Response of the Pt₂Si/PtSi thickness ratio to oxygen

Question. A Pt film with oxygen fraction c reacts with silicon to form the planar stack Pt/Pt₂Si/PtSi/Si. How do the thicknesses x₁ (Pt₂Si) and x₂ (PtSi), and their ratio r = x₁/x₂, change if (A) the oxygen is removed, (B) its fraction is raised, (C) transport in both layers is halved, (D) the anneal is hotter?

Model. Assume that both layers grow from zero thickness under diffusion control, with Pt and Si unexhausted. Pt crosses Pt₂Si with flux J₁ = K₁/(v₁x₁), and Si crosses PtSi with flux J₂ = K₂/(v₂x₂). Here v₁ and v₂ are volumes per formula unit, and the transport coefficients K₁ and K₂ are constant during an anneal. Between the silicides the arriving atoms react:

Pt + PtSi → Pt₂Si,  Si + Pt₂Si → 2 PtSi.

Hence dx₁/dt = v₁(J₁ − J₂) and dx₂/dt = v₂(2J₂ − J₁). With w = v₁/v₂,

dx₁/dt = K₁/x₁ − wK₂/x₂,
dx₂/dt = −K₁/(wx₁) + 2K₂/x₂.  (1)

Assume further that oxygen obstructs Pt transport according to K₁ = K₁°/(1 + c/c₀), that K₂ is independent of c, and that K₁° and K₂ follow Arrhenius laws with activation energies E₁ < E₂.

For parabolic growth at constant ratio, dx₁/dt = r dx₂/dt, so (1) gives

2K₂r² + (wK₂ − K₁/w)r − K₁ = 0.

The product of the roots is negative, so one root is positive. With u = r/w and p = K₁/(w²K₂),

p = u(2u + 1)/(u + 1),  u = [p − 1 + √((p − 1)² + 8p)]/4.  (2)

Substitution in (1) yields

x₁² = 2K₁t u/(2u + 1),  x₂² = 2K₂t/(u + 1).  (3)

Reasoning. Logarithmic differentiation of (2) gives the sensitivity S = d ln r/d ln p at fixed w:

1/S = 1 + 1/(2u + 3 + 1/u).

Since 2u + 1/u ≥ 2√2, we have (2 + √2)/4 ≤ S < 1. The ratio thus follows K₁/K₂, somewhat less than proportionally. Multiplying K₁/K₂ by f multiplies r by about f^S, with S held at its starting value.

(A) K₁ and u rise. By (3), Pt₂Si thickens and PtSi thins.

(B) K₁ and u fall. Pt₂Si thins by more than the factor √K₁ implies, because u/(2u + 1) falls too. PtSi thickens although K₂ is unchanged, because less Pt arrives to consume it.

(C) p and r are unchanged, and both thicknesses shrink by the factor 1/√2.

(D) K₂ rises faster than K₁, so r falls and PtSi thickens. In x₁ the rise of K₁ competes with the fall of u.

Calculation. Take the assumed model parameters w = 1.5, c₀ = 0.2 at.%, E₁ = 1.3 eV and E₂ = 1.5 eV, with K₁° = 20 nm²/s and K₂ = 2 nm²/s at 600 K. The reference anneal is at this temperature with c = 0.2 at.%, where S = 0.867. Every anneal lasts 600 s. Equations (2) and (3) give the model's values:

Case | r estimated from f^S | r | x₁ (nm) | x₂ (nm)
Reference | – | 2.10 | 66.5 | 31.6
A: c = 0 | 3.84 | 3.87 | 100 | 25.9
B: c = 2 at.% | 0.480 | 0.487 | 20.7 | 42.6
C: K₁ and K₂ halved | 2.10 | 2.10 | 47.0 | 22.3
D: 620 K | 1.89 | 1.89 | 98.3 | 52.0

The predicted signs hold, and the largest relative error of the estimates of r is 1.4 %. In D the rise of K₁ wins, and Pt₂Si thickens by 48 %. In B, Pt₂Si loses 69 % of its thickness while PtSi gains 35 %. This gain is bounded: as K₁ → 0, u → 0 and x₂² → 2K₂t, so added oxygen can thicken PtSi by at most 55 % over the reference.

Equations (2) and (3) carry cases A and B over to any oxygen fraction: the figure shows both thicknesses against c after 600 s at 600 K, with the other parameters unchanged. As c rises, Pt₂Si thins steadily while PtSi thickens toward its bound √(2K₂t) = 49.0 nm. The curves cross (r = 1) at c = 0.75 at.%, between the reference and case B, and beyond this point PtSi is the thicker layer.

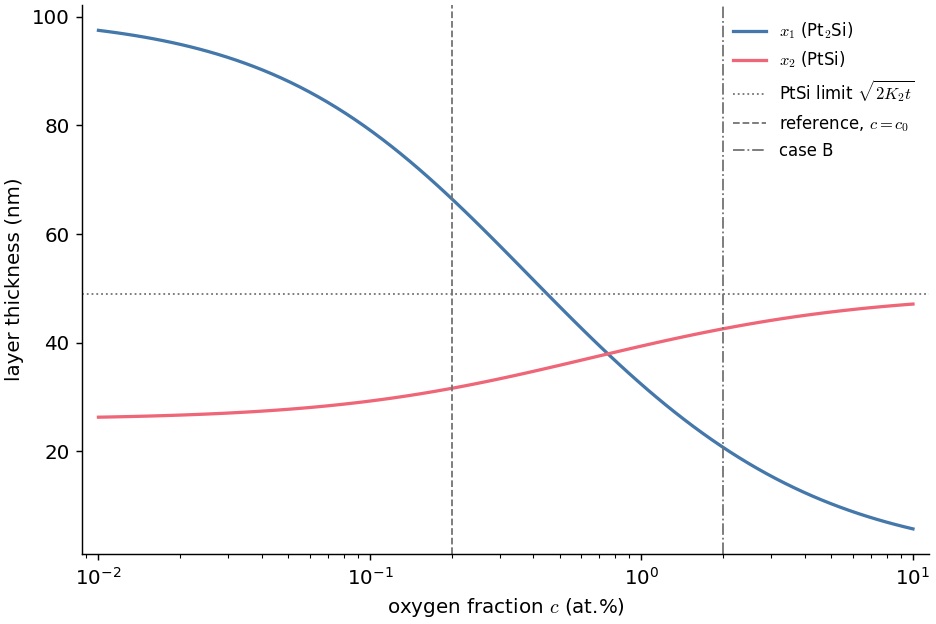

